# From cubic to rhombohedral: the phase sequence of the Devonshire potential

## Premises and conventions

The crystal is cubic in its paraelectric phase, carries a uniform polarisation $\mathbf P=(P_1,P_2,P_3)$ along the cubic axes, and is held at zero electric field and zero stress. SI units are used. The free energy density, measured from the cubic state $\mathbf P=0$, is taken to sixth order:

$$
\begin{aligned}
g={}&a_1(P_1^2+P_2^2+P_3^2)+a_{11}(P_1^4+P_2^4+P_3^4)\\
&+a_{12}(P_1^2P_2^2+P_2^2P_3^2+P_3^2P_1^2)+a_{111}(P_1^6+P_2^6+P_3^6)\\
&+a_{112}\left[P_1^4(P_2^2+P_3^2)+P_2^4(P_3^2+P_1^2)+P_3^4(P_1^2+P_2^2)\right]\\
&+a_{123}P_1^2P_2^2P_3^2 .
\end{aligned}
$$

Temperature enters through $a_1=\kappa(T-T_0)$ with $\kappa>0$. The other coefficients are constants, so cooling means lowering $a_1$. The stable phase is the one with the lowest $g$. Coincidences in which two phases have equal coefficients are left aside unless named.

The labels T, O and R stand for polarisation along [001], [011] and [111] and their symmetry equivalents: the tetragonal, orthorhombic and rhombohedral phases.

## Step 1: the potential along the three axes

Write $p=P^2=P_1^2+P_2^2+P_3^2$. The squared components are $(0,0,p)$ for T, $(0,p/2,p/2)$ for O and $(p/3,p/3,p/3)$ for R. Inserting them gives, for each $i$ = T, O, R,

$$f_i(p)=a_1p+B_ip^2+D_ip^3,$$

with

$$B_T=a_{11},\qquad B_O=\frac{2a_{11}+a_{12}}4,\qquad B_R=\frac{a_{11}+a_{12}}3,$$

$$D_T=a_{111},\qquad D_O=\frac{a_{111}+a_{112}}4,\qquad D_R=\frac{3a_{111}+6a_{112}+a_{123}}{27}.$$

For example, the bracket multiplying $a_{112}$ has two nonzero terms $p^3/8$ along [011], and three terms $2p^3/27$ along [111].

We require $D_T,D_O,D_R>0$. Step 2 shows that this bounds $g$ from below in every direction.

## Step 2: no other direction can win

Let $u,v,w\ge0$ be the squared direction cosines, so $u+v+w=1$, and define

$$e_2=uv+vw+wu,\qquad e_3=uvw.$$

The sums in the potential become

$$u^2+v^2+w^2=1-2e_2,\qquad u^3+v^3+w^3=1-3e_2+3e_3,$$

$$u^2(v+w)+v^2(w+u)+w^2(u+v)=e_2-3e_3 .$$

At fixed $p$ the energy is therefore linear in $e_2$ and $e_3$. The pair $(e_2,e_3)$ equals $(0,0)$ for T, $(1/4,0)$ for O and $(1/3,1/27)$ for R. A linear function is fixed by its values at these three points, so

$$g=w_Tf_T(p)+w_Of_O(p)+w_Rf_R(p),$$

$$w_T=1-4e_2+9e_3,\qquad w_O=4(e_2-9e_3),\qquad w_R=27e_3 .$$

The weights add up to 1. None of them is negative:

- $w_R\ge0$ because $u,v,w\ge0$.
- $w_O\ge0$ because $e_2-9e_3=u(v-w)^2+v(w-u)^2+w(u-v)^2$.
- $w_T\ge0$ because $w_T=u(u-v)(u-w)+v(v-u)(v-w)+w(w-u)(w-v)$. Order the variables as $u\ge v\ge w$. The first two terms add up to $(u-v)[u(u-w)-v(v-w)]\ge0$, and the third is not negative. This is Schur's inequality.

So $g$ is a weighted average of $f_T$, $f_O$ and $f_R$, and cannot lie below the smallest of them. If one of the three is strictly smallest, the average reaches it only when its weight is 1. That fixes $e_2$ and $e_3$, and hence $u,v,w$ up to their order, to the corresponding axis.

**The global minimum of the sixth-order potential can thus be found from the three functions $f_i(p)$ alone.** The same average applied to the sixth-order part shows that it is positive in every direction, as claimed in Step 1.

## Step 3: the first ferroelectric phase

Completing the square gives

$$f_i(p)=p\left[a_1-\frac{B_i^2}{4D_i}+D_i\left(p+\frac{B_i}{2D_i}\right)^2\right].$$

Suppose $B_i<0$ and define $c_i=B_i^2/(4D_i)$. For $a_1>c_i$ the function is positive at every $p>0$. At $a_1=c_i$ it touches zero at $p=-B_i/(2D_i)>0$. For $a_1<c_i$ it has a negative minimum. If instead $B_i\ge0$, then $f_i>0$ for every $p>0$ as long as $a_1\ge0$.

Let at least one $B_i$ be negative. On cooling, the cubic phase then stays stable until $a_1$ reaches the largest $c_i$. Just below that value, the corresponding $f_i$ is the only one that becomes negative. Hence:

**The first ferroelectric phase is the one with the largest $B_i^2/(4D_i)$ among those with $B_i<0$.**

The polarisation jumps from zero to $\sqrt{-B_i/(2D_i)}$, so the transition is of first order. Its temperature is

$$T_C=T_0+\frac{B_i^2}{4\kappa D_i}.$$

## Step 4: the last ferroelectric phase

Let $h_i(a_1)$ be the minimum of $f_i$ over $p\ge0$. Where it is negative, its position satisfies $a_1+2B_ip+3D_ip^2=0$. The larger root is the minimum:

$$p_i=\frac{-B_i+\sqrt{B_i^2-3a_1D_i}}{3D_i}.$$

Eliminating $a_1$ from $f_i(p_i)$ with the stationarity condition gives

$$h_i=-B_ip_i^2-2D_ip_i^3 .$$

As $a_1\to-\infty$, the root gives $p_i/\sqrt{|a_1|}\to1/\sqrt{3D_i}$. The term with $B_i$ then grows as $|a_1|$, while the other two grow as $|a_1|^{3/2}$, so

$$\frac{h_i}{|a_1|^{3/2}}\to-\frac1{\sqrt{3D_i}}+\frac{D_i}{(3D_i)^{3/2}}=-\frac{2}{3\sqrt{3D_i}} .$$

**The last phase, in the limit $a_1\to-\infty$, is the one with the smallest $D_i$.** Temperature cannot go below zero, so $a_1$ cannot go below $-\kappa T_0$. Whether the last phase is reached must therefore be checked from the transition temperatures.

## Step 5: two phases exchange stability once

Take two phases $i$ and $j$ with

$$B_i<B_j<0,\qquad D_i>D_j,\qquad c_i>c_j .$$

At $a_1=c_j$ we have $h_i<0=h_j$, so $i$ is lower. For $a_1\to-\infty$, Step 4 makes $j$ lower. Since $h_i$ and $h_j$ are continuous, they cross at least once below $c_j$.

To show that they cross once only, subtract the two functions:

$$f_i(p)-f_j(p)=(D_i-D_j)\,p^2(p-p^*),\qquad p^*=\frac{B_j-B_i}{D_i-D_j}>0 .$$

The term $a_1p$ has cancelled. At a crossing, $h_i=h_j$, and two inequalities follow:

- $f_i(p_j)\ge h_i=h_j=f_j(p_j)$, so $p_j\ge p^*$.
- $f_j(p_i)\ge h_j=h_i=f_i(p_i)$, so $p_i\le p^*$.

Both cannot be equalities. Otherwise $f_i$ and $f_j$ would both be stationary at $p^*$, whereas the derivative of their difference there is $(D_i-D_j)p^{*2}\ne0$. Hence $p_i<p_j$.

Because $f_i$ is stationary at $p_i$, a change of $a_1$ alters $h_i$ only through its explicit appearance, so $dh_i/da_1=p_i$. At every crossing

$$\frac{d(h_i-h_j)}{da_1}=p_i-p_j<0 .$$

A continuous function that passes through each of its zeros in the same sense has at most one zero. The two phases therefore exchange stability at a single value $a_{ij}$, with $i$ stable relative to $j$ above it and $j$ below it. The magnitude of the polarisation jumps upwards on cooling through the exchange.

## Step 6: when the full sequence appears

Suppose

$$B_T<B_O<B_R<0,\qquad D_T>D_O>D_R,\qquad c_T>c_O>c_R .$$

Step 5 applies to the pairs T, O and O, R, with crossings $a_{TO}<c_O$ and $a_{OR}<c_R$. If $a_{TO}>a_{OR}$, the comparisons give:

| Range of $a_1$ | Order of energies | Stable phase |
|---|---|---|
| $a_1>c_T$ | cubic energy 0 is lowest | cubic |
| $a_{TO}<a_1<c_T$ | $h_T<h_O\le h_R$ | tetragonal |
| $a_{OR}<a_1<a_{TO}$ | $h_O<h_T$ and $h_O<h_R$ | orthorhombic |
| $a_1<a_{OR}$ | $h_R<h_O<h_T$ | rhombohedral |

Conversely, O beats T only below $a_{TO}$ and beats R only above $a_{OR}$. If $a_{TO}\le a_{OR}$, no range is left for it. Temperatures above absolute zero correspond to $a_1>-\kappa T_0$, so the rhombohedral range is reached there if and only if $a_{OR}>-\kappa T_0$. Under the stated orderings, **the full sequence appears at temperatures above absolute zero if and only if $a_{TO}>a_{OR}>-\kappa T_0$.**

## Step 7: why the orthorhombic phase needs sixth order

The quartic coefficients are not independent:

$$B_O=\tfrac14B_T+\tfrac34B_R .$$

So $B_O$ lies between $B_T$ and $B_R$. Now drop the sixth-order terms and require $B_T,B_R>0$, which bounds the fourth-order potential. For $a_1<0$ the minimum along axis $i$ is $-a_1^2/(4B_i)$, and the smallest $B_i$ wins at every temperature below $T_0$. This is T for $a_{12}>2a_{11}$ and R for $a_{12}<2a_{11}$.

**At fourth order alone the orthorhombic phase is never the stable one.** In the borderline case $a_{12}=2a_{11}$, the energy is independent of direction and no axis is selected.

At fourth order O is not even a local minimum. The part that depends on direction is $(a_{12}-2a_{11})e_2p^2$. From O, where $e_2=1/4$, turning towards [001] lowers $e_2$ and turning towards [111] raises it. One of the two turns lowers the energy unless $a_{12}=2a_{11}$.

With sixth-order terms, the same weights give

$$f_O-\tfrac14f_T-\tfrac34f_R=\frac{3a_{112}-3a_{111}-a_{123}}{36}\,p^3 .$$

If the right-hand side is not negative, $f_O$ cannot be below both other functions at any $p$. A stable orthorhombic phase therefore requires

$$a_{123}>3(a_{112}-a_{111}) .$$

This condition is necessary.

## Numerical illustration: a model of BaTiO₃ with sixth-order coefficients

All Landau parameters here are assumed, round values of a BaTiO₃-like model, so the transition temperatures and polarisations below are the model's:

- $\kappa$ = 3.3 × 10⁵ J m C⁻² K⁻¹ and $T_0$ = 380 K
- $a_{11}$ = -2 × 10⁸ and $a_{12}$ = -1 × 10⁸ J m⁵ C⁻⁴
- $a_{111}$ = 3 × 10⁹, $a_{112}$ = 5.5 × 10⁹ and $a_{123}$ = 10¹⁰ J m⁹ C⁻⁶

The formulas of Steps 1 and 3 give:

| Phase | $B_i$ (J m⁵ C⁻⁴) | $D_i$ (J m⁹ C⁻⁶) | $B_i^2/(4D_i)$ (J m C⁻²) |
|---|---|---|---|
| T | −2.00 × 10⁸ | 3.00 × 10⁹ | 3.33 × 10⁶ |
| O | −1.25 × 10⁸ | 2.12 × 10⁹ | 1.84 × 10⁶ |
| R | −1.00 × 10⁸ | 1.93 × 10⁹ | 1.30 × 10⁶ |

All orderings required in Step 6 are met. T has the largest entry in the last column and comes first; R has the smallest $D_i$ and comes last. The necessary condition of Step 7 also holds.

Solving $h_T=h_O$ and $h_O=h_R$ with the closed forms of Step 4, and using $T=T_0+a_1/\kappa$, gives:

| Transition on cooling | Temperature (K) | $P$ before (C m⁻²) | $P$ after (C m⁻²) |
|---|---|---|---|
| cubic → tetragonal | 390 | 0 | 0.183 |
| tetragonal → orthorhombic | 294 | 0.287 | 0.299 |
| orthorhombic → rhombohedral | 175 | 0.353 | 0.356 |

The second temperature is above the third, so the orthorhombic phase has its own range, 119 K wide. The third is above absolute zero, so the rhombohedral phase is reached.

The plot below shows the minimum energies $h_T$ and $h_R$ relative to $h_O$, as a percentage of $|h_O|$, for the model's coefficients. The lowest line marks the stable phase: R below 175 K, O between the two transitions, and T above 294 K. Each of the two curves crosses the zero line of O once in the range shown.

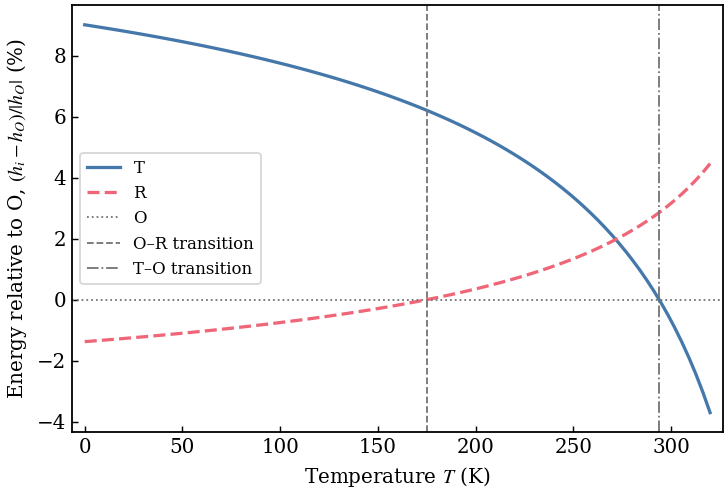

At 300 K the model is tetragonal, with $P$ = 0.284 C m⁻². To express its energy gain per unit cell, take the compiled lattice constants of tetragonal BaTiO₃ at that temperature (listed by Wikipedia), $a$ = 3.994 Å and $c$ = 4.034 Å. The cell volume $a^2c$ is 64.4 Å³, and the model's tetragonal state lies 0.746 meV per cell below its cubic state.